Appendix. Stationary covariance of the multivariate linear Fokker–Planck equation

1. Premises and conventions

Let x be a column of n real variables x₁, …, xₙ, each ranging over the whole real line. The superscript ᵀ denotes the transpose, I the unit matrix and ⟨…⟩ an average over the process. The process is Markovian, and its probability density p(x,t), like its transition density, obeys the continuity equation

∂p/∂t = −∇·J,   J = −Ax p − D∇p.   (1)

Here −Ax is the drift, D the diffusion matrix and J the probability current. No factor 1/2 stands in front of D. With this convention (1) is the Fokker–Planck equation of the Langevin equation

dx/dt = −Ax + ξ(t),   ⟨ξ(t)ξ(t′)ᵀ⟩ = 2D δ(t − t′),   (2)

where ξ is Gaussian white noise of zero mean. The noise strength does not depend on x, so the Itô and Stratonovich readings of (2) coincide. Four premises are used.

(P1) A and D are real n × n matrices, independent of x and t.

(P2) D is symmetric and positive definite.

(P3) Every eigenvalue of A has a positive real part. A need be neither symmetric nor diagonalisable.

(P4) The density is normalised to one, and it and its gradient fall off at large |x| faster than any power, so that moments exist and integrations by parts leave no surface terms.

The propagator of the noise-free motion is

U(t) = exp(−At),   dU/dt = −AU = −UA,   U(0) = I.   (3)

By the Jordan decomposition, each entry of U(t) is a finite sum of polynomials in t multiplied by factors exp(−λt), with λ an eigenvalue of A. Under (P3), U(t) therefore tends to zero exponentially as t → ∞. At finite t it is invertible, with inverse exp(At).

2. Equations for the first and second moments

Let ψ(x) be a smooth function that, together with its derivatives, grows no faster than a polynomial. Multiply (1) by ψ and integrate over x. One integration by parts moves the divergence onto ψ, and a second one, in the diffusion term, removes the gradient from p. By (P4) this gives

d⟨ψ⟩/dt = −⟨(∇ψ)ᵀAx⟩ + Σᵢⱼ Dᵢⱼ ⟨∂ᵢ∂ⱼψ⟩,   (4)

where ∂ᵢ = ∂/∂xᵢ. For ψ = xₖ the second derivatives vanish, and the mean m = ⟨x⟩ obeys

dm/dt = −Am,   m(t) = U(t)m(0).   (5)

For ψ = xₖxₗ the drift term of (4) is −Σⱼ(Aₖⱼ⟨xⱼxₗ⟩ + Aₗⱼ⟨xₖxⱼ⟩), and the diffusion term is Dₖₗ + Dₗₖ = 2Dₖₗ. The matrix S = ⟨xxᵀ⟩ of second moments thus satisfies dS/dt = −AS − SAᵀ + 2D. By (5), the product mmᵀ satisfies the same equation without the term 2D. Subtraction gives the equation for the covariance V = S − mmᵀ:

dV/dt = −AV − VAᵀ + 2D.   (6)

In a stationary state the moments are constant. Since (P3) excludes a zero eigenvalue, Am = 0 forces m = 0. The stationary covariance, written C, then obeys the Lyapunov equation

AC + CAᵀ = 2D.   (7)

3. Existence, uniqueness and positivity of the covariance

Lemma. Under (P3), for any real n × n matrix Y the equation AX + XAᵀ = Y has one and only one solution,

X = ∫₀^∞ U(s) Y U(s)ᵀ ds.   (8)

To prove it, note that by (3), for any constant matrix Z,

d(UZUᵀ)/ds = −A(UZUᵀ) − (UZUᵀ)Aᵀ = −U(AZ + ZAᵀ)Uᵀ.   (9)

The integral (8) converges because U decays exponentially. Put Z = Y in the first form of (9) and integrate from 0 to ∞. The left side gives −Y and the right side −AX − XAᵀ, so (8) is a solution. For uniqueness, let Z be the difference of two solutions, so that AZ + ZAᵀ = 0. The second form of (9) shows that UZUᵀ does not depend on s. It equals Z at s = 0 and tends to zero as s → ∞, hence Z = 0.

With Y = 2D the lemma gives the unique solution of (7):

C = 2∫₀^∞ exp(−As) D exp(−Aᵀs) ds.   (10)

The integrand is symmetric, so C is symmetric. For any real column w ≠ 0, the number wᵀCw is twice the integral of (Uᵀw)ᵀD(Uᵀw). This integrand is positive, because Uᵀw ≠ 0 and D is positive definite. Hence C is positive definite and has an inverse. Equation (10) also shows that C is linear in D at fixed A, so that independent noise sources contribute additively.

The difference V − C obeys (6) without the source term. By (9) the solution is

V(t) = C + U(t)[V(0) − C]U(t)ᵀ,   (11)

and every initial covariance relaxes to C. For a sharp initial value, V(0) = 0, the covariance at time t is

W(t) = C − U(t)CU(t)ᵀ = 2∫₀ᵗ U(s)DU(s)ᵀ ds.   (12)

The second form follows on integrating (9) from 0 to t with Z = C and using (7). The argument given for C shows that W(t) is positive definite for t > 0.

4. The stationary density is Gaussian

To determine the whole distribution, introduce the characteristic function φ(w,t) = ⟨exp(i wᵀx)⟩, with w a real column. For ψ = exp(i wᵀx) one has ∇ψ = i wψ and ∂ᵢ∂ⱼψ = −wᵢwⱼψ, while i xψ is the gradient of ψ with respect to w, written ∇_w ψ. Equation (4) becomes the first-order equation

∂φ/∂t + wᵀA ∇_w φ = −(wᵀDw) φ.   (13)

It is solved along characteristics. Fix t and w, and for 0 ≤ s ≤ t define z(s) = U(t − s)ᵀw. Then dz/ds = Aᵀz, z(t) = w and z(0) = U(t)ᵀw. The total derivative of φ(z(s),s) with respect to s is the left side of (13) taken at z, so

dφ(z(s),s)/ds = −(zᵀDz) φ(z(s),s).

By (12), the integral of zᵀDz from 0 to t is ½ wᵀW(t)w. Therefore

φ(w,t) = φ(U(t)ᵀw, 0) exp[−½ wᵀW(t)w].   (14)

For a process started at the point x₀, the first factor is exp[i wᵀU(t)x₀]. Equation (14) is then the characteristic function of a Gaussian: the transition density has mean U(t)x₀ and covariance W(t).

For a general initial density, let t → ∞ in (14). The first factor tends to φ(0,0) = 1, because U → 0 and a characteristic function is continuous, and W tends to C. Thus φ tends to exp(−½ wᵀCw). By Lévy's continuity theorem the process converges in distribution to the Gaussian

pₛ(x) = [(2π)ⁿ det C]^(−1/2) exp(−½ xᵀC⁻¹x).   (15)

This density is stationary: if it is taken as the initial density in (14), the exponent contains UCUᵀ + W, which equals C by (12). It is also the unique stationary density under the premises, since a characteristic function that does not depend on time equals its own limit.

5. Stationary time correlations

Define the correlation matrix of the stationary process by G(t) = ⟨x(t)x(0)ᵀ⟩, so that Gᵢⱼ(t) = ⟨xᵢ(t)xⱼ(0)⟩. For t ≥ 0, average first over x(t) at fixed x(0) = x₀. The transition density gives the conditional mean U(t)x₀. The remaining average of U(t)x₀x₀ᵀ over pₛ gives

G(t) = exp(−At) C,   t ≥ 0.   (16)

For negative arguments, stationarity allows both times to be shifted by the same amount: ⟨x(−t)x(0)ᵀ⟩ = ⟨x(0)x(t)ᵀ⟩. Hence

G(−t) = G(t)ᵀ = C exp(−Aᵀt),   t ≥ 0.   (17)

By (5) and (16), correlations decay with the same propagator as a mean displacement. The diffusion matrix enters them through the initial value C.

6. Closed form in two dimensions

Let n = 2, and write

τ = tr A,   Δ = det A,   B = A − τI.

The eigenvalues λ₁ and λ₂ of the real matrix A are either both real or a complex conjugate pair. In both cases (P3) makes τ = λ₁ + λ₂ and Δ = λ₁λ₂ positive. The Cayley–Hamilton theorem, A² − τA + ΔI = 0, can be written as

AB = −ΔI,   BᵀAᵀ = −ΔI.   (18)

Apply the map X → AX + XAᵀ to the two symmetric matrices D and BDBᵀ. The first gives AD + DAᵀ. By (18), the second gives

A(BDBᵀ) + (BDBᵀ)Aᵀ = −Δ(DBᵀ + BD) = −Δ(AD + DAᵀ) + 2τΔ D.

In the combination N = Δ·D + BDBᵀ the terms in AD + DAᵀ cancel, leaving AN + NAᵀ = 2τΔ D. Thus N/(τΔ) solves (7), and by uniqueness it is the covariance:

C = [(det A) D + (A − I tr A) D (A − I tr A)ᵀ] / (tr A det A).   (19)

No eigenvectors were used, so (19) holds also when A cannot be diagonalised. The entries of B are B₁₁ = −A₂₂, B₁₂ = A₁₂, B₂₁ = A₂₁ and B₂₂ = −A₁₁. Multiplying out gives

C₁₁ = [(Δ + A₂₂²)D₁₁ − 2A₁₂A₂₂D₁₂ + A₁₂²D₂₂]/(τΔ),
C₂₂ = [(Δ + A₁₁²)D₂₂ − 2A₁₁A₂₁D₁₂ + A₂₁²D₁₁]/(τΔ),
C₁₂ = [2A₁₁A₂₂D₁₂ − A₂₁A₂₂D₁₁ − A₁₁A₁₂D₂₂]/(τΔ).   (20)

The propagator has a closed form as well. Let h(t) solve h″ + τh′ + Δh = 0 with h(0) = 0 and h′(0) = 1, primes on h denoting time derivatives. Then

h(t) = [exp(−λ₁t) − exp(−λ₂t)]/(λ₂ − λ₁),   (21)

or h = t exp(−λ₁t) if the eigenvalues coincide, and

U(t) = [h′(t) + τh(t)] I − h(t) A.   (22)

To verify (22), note that its right side equals I at t = 0 and has the derivative −Δh I − h′A. Multiplying the right side by −A and using A² = τA − ΔI gives the same expression. It therefore solves the initial-value problem (3).

7. Stationary current and detailed balance

Return to general n. From (15), ∇pₛ = −C⁻¹x pₛ. The current (1) in the stationary state is therefore

Jₛ = −(A − DC⁻¹)x pₛ = −QC⁻¹x pₛ,   Q = AC − D.   (23)

Replacing D by means of (7) shows that Q is antisymmetric:

Q = ½(AC − CAᵀ) = −Qᵀ.   (24)

Thus D and Q are the symmetric and antisymmetric parts of AC. The divergence of (23) is

∇·Jₛ = [xᵀC⁻¹QC⁻¹x − tr(QC⁻¹)] pₛ.

The first term vanishes because C⁻¹QC⁻¹ is antisymmetric, and the second because the product of an antisymmetric and a symmetric matrix has zero trace. This confirms directly that (15) solves (1). The vanishing of the first term also means that Jₛ·∇pₛ = 0: the current runs along the surfaces of constant density.

By (23), the current vanishes everywhere if and only if Q = 0. To express this condition through A and D, form

AQ + QAᵀ = A(AC + CAᵀ) − AD − DAᵀ = AD − DAᵀ,   (25)

where (7) was used in the last step. If Q = 0, then AD − DAᵀ = 0. Conversely, if AD − DAᵀ = 0, the lemma gives Q = 0 as the unique solution of (25). Hence

Jₛ = 0 everywhere if and only if AD = DAᵀ.   (26)

In that case AC = D, and the covariance reduces to C = A⁻¹D.

The connection with time reversal needs one further premise.

(P5) All variables are even under time reversal, as positions are.

For such variables, detailed balance means that the stationary joint density of x(t) and x(0) is unchanged when its two arguments are exchanged, for every t > 0. This joint density is the product of pₛ and the transition density, so it is a Gaussian of zero mean. Its covariance has the diagonal blocks C and C and the off-diagonal blocks G(t) and G(t)ᵀ. The exchange swaps the off-diagonal blocks, so detailed balance is equivalent to G(t) = G(t)ᵀ for all t > 0.

If this symmetry holds, the derivative of (16) and (17) at t → 0⁺ gives AC = CAᵀ, that is, Q = 0. Conversely, AC = CAᵀ implies AʲC = C(Aᵀ)ʲ for every positive integer j by induction. Summing the exponential series then gives exp(−At)C = C exp(−Aᵀt), which is the symmetry of G. For even variables, detailed balance, zero stationary current and AD = DAᵀ are therefore equivalent. This equivalence rests on (P1)–(P5), while (7), (15), (16), (19) and (26) rest on (P1)–(P4).

In two dimensions the current is fixed by a single number. Write matrices by rows, and let E = [[0, 1], [−1, 0]]. Every antisymmetric matrix is a multiple of E, so Q = qE. Direct multiplication gives AE + EAᵀ = τE, and (25) yields

q = (AD − DAᵀ)₁₂ / τ.   (27)

The local mean velocity is u = Jₛ/pₛ = −qEC⁻¹x. The matrix EC⁻¹ has zero trace and determinant 1/det C, so by the Cayley–Hamilton theorem its square is −I/det C. The flow dx/dt = u therefore obeys d²x/dt² = −Ω²x, and it circulates on the ellipses of constant pₛ with the signed angular frequency

Ω = q/√(det C).   (28)

Since E² = −I, one has x₁u₂ − x₂u₁ = xᵀEu = q xᵀC⁻¹x. With x₁ drawn to the right and x₂ upward, the circulation is thus anticlockwise for q > 0 and clockwise for q < 0.

Inserting (22) and AC = D + qE into (16) gives the cross-correlations for t ≥ 0:

G₁₂(t) = (h′ + τh)C₁₂ − h(D₁₂ + q),
G₂₁(t) = (h′ + τh)C₁₂ − h(D₁₂ − q).   (29)

Their difference is proportional to the same number q:

G₁₂(t) − G₂₁(t) = −2q h(t).   (30)

8. Two hydrodynamically coupled beads in dual traps

Two silica beads are modelled as rigid spheres of radius a with no-slip surfaces, in an unbounded incompressible fluid of viscosity η and temperature T. Each is held in a harmonic trap, and the mean trap centres are a distance r > 2a apart. The variables x₁ and x₂ are the displacements from these centres along the line joining them, both counted in the same direction. They are even under time reversal. The trap forces are −Kx, with K = diag(k₁, k₂) and positive stiffnesses k₁ and k₂.

The model is overdamped: the inertia of beads and fluid is omitted, and the velocities equal a mobility matrix M times the forces. M is taken to be constant and equal to the longitudinal Rotne–Prager mobility at the separation r,

M = μ [[1, ε], [ε, 1]],   μ = 1/(6πηa),   ε = 3a/(2r) − (a/r)³.   (31)

For r > 2a the coupling ε increases with a/r and lies between 0 and 5/8. The eigenvalues μ(1 ± ε) of M are therefore positive.

By the fluctuation–dissipation theorem for a fluid in equilibrium with instantaneous friction, the thermal velocity noise ζ has the correlation 2k_B T M δ(t − t′), where k_B is Boltzmann's constant. In addition, the centre of trap 1 is shaken at random. This exerts on bead 1 a force f(t), taken to be Gaussian white noise of zero mean, independent of ζ, with

⟨f(t)f(t′)⟩ = 2(k_B Θ/μ) δ(t − t′).

This relation defines the drive strength Θ ≥ 0, which has the dimension of a temperature. The force acts through the mobility and so moves both beads. With e₁ = (1, 0)ᵀ and v = (1, ε)ᵀ one has Me₁ = μv, and the equation of motion is

dx/dt = −MKx + ζ + μv f.   (32)

Comparison with (2) gives

A = MK = μ [[k₁, εk₂], [εk₁, k₂]],   D = k_B T M + μk_B Θ vvᵀ.   (33)

For T > 0, D is the sum of a positive definite and a positive semidefinite matrix, so (P2) holds. The invariants of A are

τ = μ(k₁ + k₂),   Δ = μ²k₁k₂(1 − ε²),   (34)

and its eigenvalues, with the upper sign for λ₁, are

λ₁,₂ = (μ/2)[k₁ + k₂ ∓ √((k₁ − k₂)² + 4ε²k₁k₂)].   (35)

They are real and distinct, and they are positive because τ and Δ are. Thus (P3) holds.

Since C is linear in D, the two parts of D can be treated separately. For the thermal part, the matrix k_B T K⁻¹ gives A·k_B T K⁻¹ = k_B T M. This product is symmetric and equals the thermal part of D. So k_B T K⁻¹ solves (7) for that part and contributes nothing to Q.

For the driven part use (19). Here B = μ [[−k₂, εk₂], [εk₁, −k₁]], so that Bv = −μk₂(1 − ε²)e₁. The numerator of (19) is then

μ³k_B Θ k₂(1 − ε²) [k₁ vvᵀ + k₂(1 − ε²) e₁e₁ᵀ].

Dividing by τΔ = μ³k₁k₂(k₁ + k₂)(1 − ε²) and adding the thermal part gives

C = k_B T K⁻¹ + [k_B Θ/(k₁ + k₂)] [vvᵀ + (k₂/k₁)(1 − ε²) e₁e₁ᵀ].   (36)

In components,

C₁₁ = k_B(T + Θ)/k₁ − ε²k₂k_B Θ/[k₁(k₁ + k₂)],
C₂₂ = k_B T/k₂ + ε²k_B Θ/(k₁ + k₂),
C₁₂ = εk_B Θ/(k₁ + k₂).   (37)

At fixed T and Θ the covariance does not depend on the mobility μ. Define effective temperatures by Tᵢ = kᵢCᵢᵢ/k_B. Equation (37) then reads

T₁ = T + Θ − θ,   T₂ = T + θ,   θ = ε²Θk₂/(k₁ + k₂).   (38)

Compared with uncoupled beads, the coupling lowers T₁ and raises T₂ by the same amount θ.

For the current, note that Av = μ(k₁ + ε²k₂, ε(k₁ + k₂))ᵀ. The thermal part of D drops out of AD − DAᵀ, and the driven part gives

(AD − DAᵀ)₁₂ = μk_B Θ [ε(Av)₁ − (Av)₂] = −μ²k_B Θ ε(1 − ε²)k₂.

By (27),

q = −μk_B Θ ε(1 − ε²) k₂/(k₁ + k₂).   (39)

For coupled beads, detailed balance therefore holds if and only if Θ = 0, whether or not the stiffnesses are equal. For Θ > 0, q is negative and the circulation is clockwise.

The cross-correlations follow from (29) with D₁₂ = μεk_B(T + Θ). Without the drive, C₁₂ and q vanish, and

G₁₂(t) = G₂₁(t) = −μεk_B T h(t)   for Θ = 0.   (40)

By (21), h is positive for t > 0. In equilibrium the displacements are thus uncorrelated at equal times and anticorrelated at every positive delay. The function h vanishes at t = 0 and as t → ∞, and h′ = 0 requires λ₁exp(−λ₁t) = λ₂exp(−λ₂t). Its single maximum lies at

t* = ln(λ₂/λ₁)/(λ₂ − λ₁).   (41)

Both the equilibrium anticorrelation (40) and the asymmetry (30) of the driven state are largest in magnitude at this delay.

9. Numerical illustration

Take T = 300 K and the following assumed parameters of the model: bead radius a = 1000 nm, separation r = 4000 nm, viscosity η = 0.001 Pa s, stiffnesses k₁ = 4 × 10⁻⁶ N/m and k₂ = 6 × 10⁻⁶ N/m, and drive strength Θ = 1000 K. All the results below are those of this model.

Equation (31) gives μ = 5.31 × 10⁷ m/(N s) and ε = 0.359. By (35), the relaxation rates are λ₁ = 158 s⁻¹ and λ₂ = 373 s⁻¹. Equations (41) and (21) give t* = 4.00 ms and h(t*) = 1.43 ms.

With the drive switched off, the covariance is diagonal, with C₁₁ = 1035 nm² and C₂₂ = 690 nm², and the current vanishes. By (40), the two cross-correlations coincide and reach their minimum, −113 nm², at t*.

With the drive switched on, (37) gives

C₁₁ = 4220 nm²,   C₂₂ = 869 nm²,   C₁₂ = 496 nm².

The equal-time correlation coefficient C₁₂/√(C₁₁C₂₂) is now 0.259. By (38), the coupling shifts the effective temperatures by θ = 77.5 K, to T₁ = 1222.5 K and T₂ = 377.5 K. Equations (39) and (28) give q = −138 nm²/ms and Ω = −74.4 rad/s, so the stationary flow completes one clockwise turn in the (x₁, x₂) plane in 2π/|Ω| = 84.5 ms.

At the delay t*, where h′ = 0, equation (29) gives

G₁₂(t*) = 83.6 nm²,   G₂₁(t*) = −309 nm².

The two cross-correlations, equal in equilibrium, have opposite signs in the driven state. Their difference, −2q h(t*) = 393 nm², is the largest value of the time-reversal asymmetry (30) for these parameters.

Compared with the single equilibrium curve (40), which starts at zero and has its minimum at t*, the driven cross-correlations (29) form two distinct curves, plotted against the delay t for Θ = 1000 K with T = 300 K and the other parameters as above. Both start at C₁₂ = 496 nm², but G₂₁ falls faster and turns negative well before G₁₂. The gap between them, −2q h(t), marks the breaking of detailed balance: it is widest at t* = 4.00 ms and closes as the correlations decay.

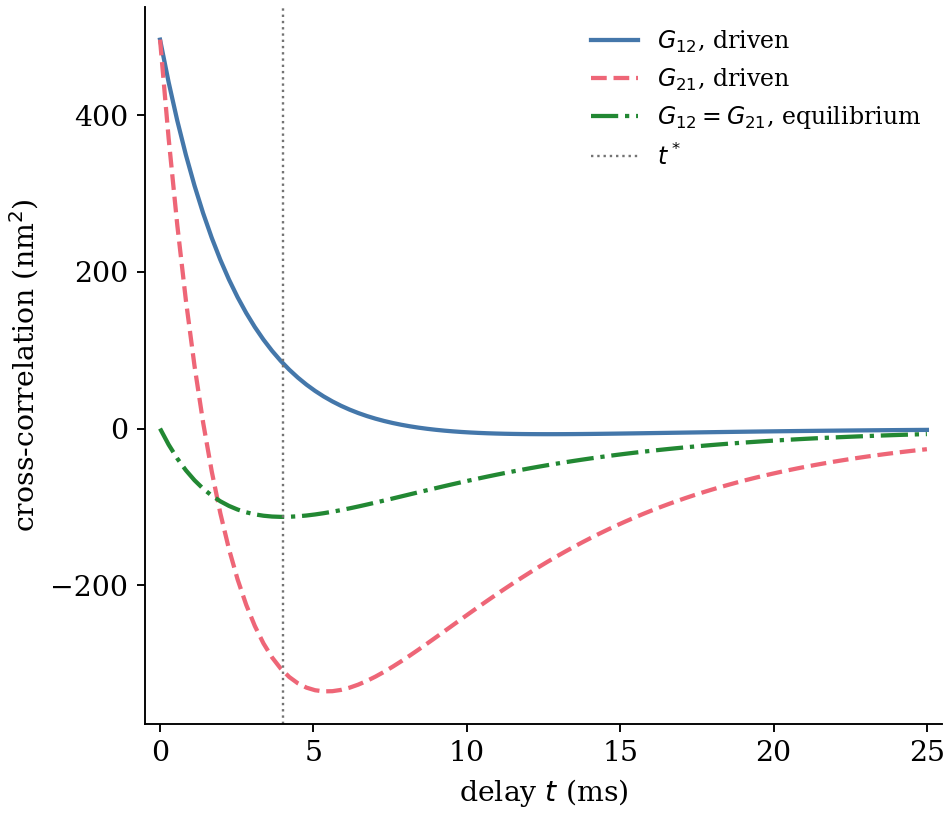

